Matrix exponential and spectrum of a first-order rate matrix

1. Premises and conventions

I take a finite number n of states linked by first-order steps. The column vector c holds their concentrations. For i ≠ j, kᵢⱼ ≥ 0 is the rate constant of the step from j to i, so the second index is the origin. All rate constants are independent of time and of c. There is no supply from outside and no loss to the outside.

The exit rate of state j is

kⱼ = Σ kᵢⱼ, summed over i ≠ j.

The balance for each state then reads dc/dt = Kc with

Kᵢⱼ = kᵢⱼ for i ≠ j, and Kⱼⱼ = −kⱼ.

Each column of K sums to zero. With u the row vector of n ones, this is uK = 0.

I write κ for the largest of the exit rates kⱼ. A matrix is called stochastic here if its entries are nonnegative and each of its columns sums to one. Eigenvalues λ are counted with algebraic multiplicity, and the relaxation rates are Λ = −λ.

The solution is c(t) = exp(Kt)c(0). To see that there is no other, I differentiate exp(−Kt)c(t) for any solution c(t):

d/dt [exp(−Kt)c] = exp(−Kt)(−Kc + dc/dt) = 0.

The bracket therefore keeps its initial value c(0), and multiplication by exp(Kt) gives the stated form.

What I want to show:

(a) exp(Kt) is stochastic for every t ≥ 0.
(b) Every eigenvalue satisfies |λ + κ| ≤ κ.
(c) The multiplicity of λ = 0 equals the number of closed classes, defined in section 5.
(d) The relaxation rates add up to the sum of all kᵢⱼ with i ≠ j.

2. The exponential is stochastic

If κ = 0, every rate constant vanishes, K = 0 and exp(Kt) = I, which is stochastic. From here to the end of section 3 I take κ > 0 and define

P = I + K/κ.

Its off-diagonal entries are kᵢⱼ/κ ≥ 0. Its diagonal entries are 1 − kⱼ/κ, and these are nonnegative because kⱼ ≤ κ. Its column sums follow from uP = u + uK/κ = u. So P is stochastic.

Every power Pᵐ is stochastic too. Its entries are sums of products of nonnegative numbers, and applying uP = u repeatedly gives uPᵐ = u.

Now K = κP − κI. The matrices P and I commute, so the exponential factorises:

exp(Kt) = exp(−κt) exp(κtP) = Σ wₘ Pᵐ, with wₘ = exp(−κt)(κt)ᵐ/m!, m = 0, 1, 2, …

For t ≥ 0 the weights wₘ are nonnegative, and their sum is exp(−κt)exp(κt) = 1. Hence exp(Kt) is an average of stochastic matrices. Its entries are nonnegative, and

u exp(Kt) = Σ wₘ uPᵐ = u Σ wₘ = u.

This proves (a). Two consequences follow for the concentrations. If c(0) has no negative entry, neither has c(t) at any later time. The total uc(t) = u exp(Kt)c(0) = uc(0) is conserved.

A third consequence concerns two solutions of the same network. Let d(t) be their difference and T = exp(Kt). The triangle inequality and the column sums of T give

Σᵢ |dᵢ(t)| ≤ Σᵢ Σⱼ Tᵢⱼ |dⱼ(0)| = Σⱼ |dⱼ(0)|.

The summed distance between two solutions therefore never exceeds its initial value.

3. The disc

Let λ be an eigenvalue of K. Since P = I + K/κ, the number μ = 1 + λ/κ is an eigenvalue of P. I take a left eigenvector y ≠ 0, so that yP = μy, and choose an index j for which |yⱼ| is largest. Component j of this equation gives

|μ||yⱼ| = |Σᵢ yᵢPᵢⱼ| ≤ Σᵢ |yᵢ|Pᵢⱼ ≤ |yⱼ| Σᵢ Pᵢⱼ = |yⱼ|.

Because |yⱼ| > 0, I can divide and obtain |μ| ≤ 1. Multiplying by κ,

|λ + κ| = κ|μ| ≤ κ.

This proves (b) for κ > 0. For κ = 0 all eigenvalues of K = 0 vanish and the disc shrinks to that point.

Squaring the inequality and cancelling κ² gives

|λ|² + 2κ Re λ ≤ 0, or −Re λ ≥ |λ|²/(2κ).

So each nonzero eigenvalue has a strictly negative real part. Neither growth nor undamped oscillation can occur. Since −Re λ ≤ |λ|, the same line gives |λ| ≤ 2κ. The disc also gives |Im λ| ≤ κ, because its centre lies on the real axis and its radius is κ.

The boundary of the disc can be reached. I take three states with the steps 1 → 2 → 3 → 1, each with the same rate constant k > 0. Then κ = k, and P moves each state to the next one, so P³ = I. The characteristic polynomial is

det(λI − K) = (λ + k)³ − k³.

Its roots are λ = k(ω − 1) with ω³ = 1, that is, 0 and k(−3/2 ± i√3/2). All three satisfy |λ + k| = k. The complex pair also shows that relaxation rates need not be real under the premises used here.

4. Zero has no Jordan chain

The row vector u satisfies uK = 0, so λ = 0 is an eigenvalue. Before counting its multiplicity I need to know that the algebraic multiplicity equals the dimension of the kernel of K.

Suppose it did not. Then there would be a Jordan chain of length at least two, which means vectors v ≠ 0 and w with Kw = v and Kv = 0. The exponential series applied to w would stop after two terms:

exp(Kt)w = w + tv.

This grows without limit as t increases. But by (a) every entry of exp(Kt) lies between 0 and 1, so exp(Kt)w stays bounded. The contradiction removes the chain. The multiplicity of zero is therefore dim ker K.

5. Counting the closed classes

I say that j leads to i if i = j or if a sequence of steps with positive rate constants runs from j to i. Two states belong to the same class if each leads to the other. A class is closed if no step with a positive rate constant leaves it. Let r be the number of closed classes.

Each state leads to a closed class. To prove this, let R(j) be the set of states to which j leads. Among the members of R(j) I choose a state m whose set R(m) has the fewest elements. Any i in R(m) satisfies R(i) ⊆ R(m), and by the choice of m the two sets have equally many elements. So R(i) = R(m), which contains m, and i leads back to m. All members of R(m) thus form one class, and no step leaves it. In particular r ≥ 1.

Lower bound. Let C be a closed class and K_C the square block of K with rows and columns in C. No step leaves C, so the columns of K_C still sum to zero. Hence K_C is singular and has a null vector v ≠ 0. I extend v by zeros to all n states. The rows of Kv inside C vanish by construction. A row i outside C gives Σ kᵢⱼvⱼ over j in C, which vanishes because each such kᵢⱼ is zero. So Kv = 0. The r vectors found in this way have disjoint supports and are linearly independent, which gives dim ker K ≥ r.

Upper bound. The left and right kernels of a square matrix have equal dimension, so I may count row vectors y with yK = 0. Since K is real, real vectors y suffice for the count. Column j of yK = 0 is

Σ (yᵢ − yⱼ)kᵢⱼ = 0, summed over i ≠ j.

Within a closed class C, I choose j so that yⱼ is the largest value of y on C. Every step from j stays in C, so each term of the sum is at most zero. The terms add up to zero, so each one vanishes, and yᵢ = yⱼ whenever kᵢⱼ > 0. I repeat the argument from each state i reached. Since j leads to all of C, y is constant on C.

Next suppose that y vanishes on all closed classes. I choose j as a state where y is largest among all n states. The same argument carries this largest value to every state to which j leads, and one of these lies in a closed class. So the largest value is zero. Applied to −y, the argument shows that the smallest value is zero as well, hence y = 0.

A left null vector is therefore fixed by its r constant values on the closed classes. This gives dim ker K ≤ r. With the lower bound and section 4,

multiplicity of λ = 0 is r,

which is (c). If every state leads to every other, there is one closed class and zero is a simple eigenvalue.

6. The sum of the relaxation rates

I write the characteristic polynomial in two ways. In terms of its roots,

det(λI − K) = (λ − λ₁)(λ − λ₂)…(λ − λₙ),

and the coefficient of the power n − 1 of λ is −Σλₛ. In the expansion of the determinant, a product that contains one off-diagonal entry misses at least two diagonal ones. So this power comes from the diagonal product (λ + k₁)(λ + k₂)…(λ + kₙ), where its coefficient is Σkⱼ. Equating the two,

Σ Λₛ = −Σ λₛ = Σⱼ kⱼ = Σ kᵢⱼ, the last sum over all i ≠ j.

This proves (d). The r zero eigenvalues add nothing, so the sum is carried by n − r relaxation modes. K is real, so complex eigenvalues come in conjugate pairs and their imaginary parts cancel. The sum of the real parts of the rates has the same value. For r < n, the smallest real part among the nonzero rates therefore cannot exceed Σkᵢⱼ/(n − r), the mean.

7. The long-time limit

The map from left null vectors to their values on the closed classes is injective, and both spaces have dimension r, so it is also onto. For each closed class α there is then a unique left null vector hᵅ equal to 1 on α and to 0 on the other closed classes. Superscripts are labels here. Let vᵅ be the right null vector supported on α from section 5.

The entries of vᵅ cannot sum to zero. If they did, every hᵝvᵅ would vanish, and vᵅ would be annihilated by the whole left kernel. The equation Kw = vᵅ would then have a solution w, and this is the Jordan chain excluded in section 4. So I may scale vᵅ to unit sum, and then hᵝvᵅ is 1 for β = α and 0 otherwise.

In the Jordan form of K, each block with λ ≠ 0 contributes polynomials in t times exp(λt). These vanish as t → ∞ because Re λ < 0. The zero blocks have size one and stay constant. So exp(Kt) tends to the matrix Π that leaves the kernel of K unchanged and sends every vector Kw to zero. The matrix Σ vᵅhᵅ, summed over α, does both: it maps vᵝ to vᵝ, and hᵅK = 0. Since kernel and range of K together span the whole space, the two matrices agree:

exp(Kt) → Π = Σ vᵅhᵅ.

Column j of Π says where material started in j ends up. Its entries within class α sum to hᵅⱼ, which is thus the fraction that finishes in α.

8. Illustration: hydrogen on five sites of a model gate oxide

I consider a model gate oxide at fixed temperature in which each hydrogen atom sits on one of five kinds of site. The atoms hop independently, so the steps are first order, and cᵢ is the fraction of atoms on site i. The six nonzero rate constants are assumed:

k₂₁ = 4 s⁻¹, k₅₁ = 2 s⁻¹
k₁₂ = 1 s⁻¹, k₃₂ = 3 s⁻¹
k₄₃ = 8 s⁻¹, k₃₄ = 2 s⁻¹

All other steps, including every exit from site 5, are set to zero in the model. The matrix, row by row, is

row 1: −(k₂₁ + k₅₁), k₁₂, 0, 0, 0
row 2: k₂₁, −(k₁₂ + k₃₂), 0, 0, 0
row 3: 0, k₃₂, −k₄₃, k₃₄, 0
row 4: 0, 0, k₄₃, −k₃₄, 0
row 5: k₅₁, 0, 0, 0, 0

Sites 1 and 2 form a class that can be left. The closed classes are {3, 4} and {5}, so r = 2 and I expect a double zero and three relaxation modes.

The matrix is block lower triangular with blocks {1, 2}, {3, 4} and {5}, so its characteristic polynomial is the product of the three block determinants. With k₁ = k₂₁ + k₅₁ and k₂ = k₁₂ + k₃₂,

det(λI − K) = λ²(λ + k₃₄ + k₄₃)[(λ + k₁)(λ + k₂) − k₂₁k₁₂].

The double zero is explicit. The nonzero relaxation rates are

Λ₃₄ = k₃₄ + k₄₃ = 10.0 s⁻¹,
Λ± = (k₁ + k₂)/2 ± √[(k₁ − k₂)²/4 + k₂₁k₁₂],

which gives Λ₊ = 7.24 s⁻¹ and Λ₋ = 2.76 s⁻¹.

The largest exit rate is κ = 8.00 s⁻¹, that of site 3. The distances |λ + κ| for the three modes are 2.00, 0.764 and 5.24 s⁻¹, each below κ. The rate Λ₃₄ is itself larger than κ, which the disc permits because it extends to 2κ. The three rates add up to 20.0 s⁻¹, and the six rate constants add up to 20.0 s⁻¹.

For the final distribution I need the left null vector h that is 1 on site 5 and 0 on sites 3 and 4. Columns 1 and 2 of hK = 0 read

−k₁h₁ + k₂₁h₂ + k₅₁ = 0 and k₁₂h₁ − k₂h₂ = 0.

Their solution is

h₁ = k₅₁k₂/(k₁k₂ − k₂₁k₁₂) = 0.400, h₂ = k₅₁k₁₂/(k₁k₂ − k₂₁k₁₂) = 0.100.

Within {3, 4} the null vector of unit sum has the entries v₃ = k₃₄/(k₃₄ + k₄₃) = 0.200 and v₄ = k₄₃/(k₃₄ + k₄₃) = 0.800.

I start all atoms on site 1. The first column of exp(Kt) gives the fractions at t = 0.2 s, and the first column of Π gives those for t → ∞:

site 1: 0.329, then 0
site 2: 0.304, then 0
site 3: 0.0787, then (1 − h₁)v₃ = 0.120
site 4: 0.0500, then (1 − h₁)v₄ = 0.480
site 5: 0.238, then h₁ = 0.400

Starting on site 2 instead would put the fraction h₂ = 0.100 on site 5. The final state of this model thus depends on the initial one, as the double zero allows.

The fraction on site 2 passes through a maximum before it falls towards zero, when all atoms start on site 1. The plot shows this fraction and those on the other four sites against time, with the six rate constants held at their assumed values. Sites 3, 4 and 5 level off at 0.120, 0.480 and 0.400, the entries in the first column of Π.

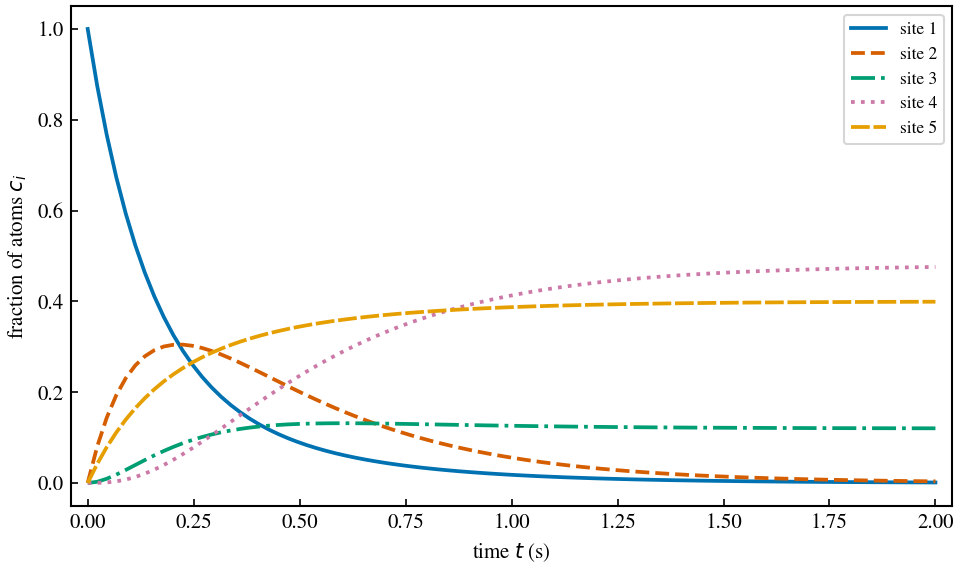

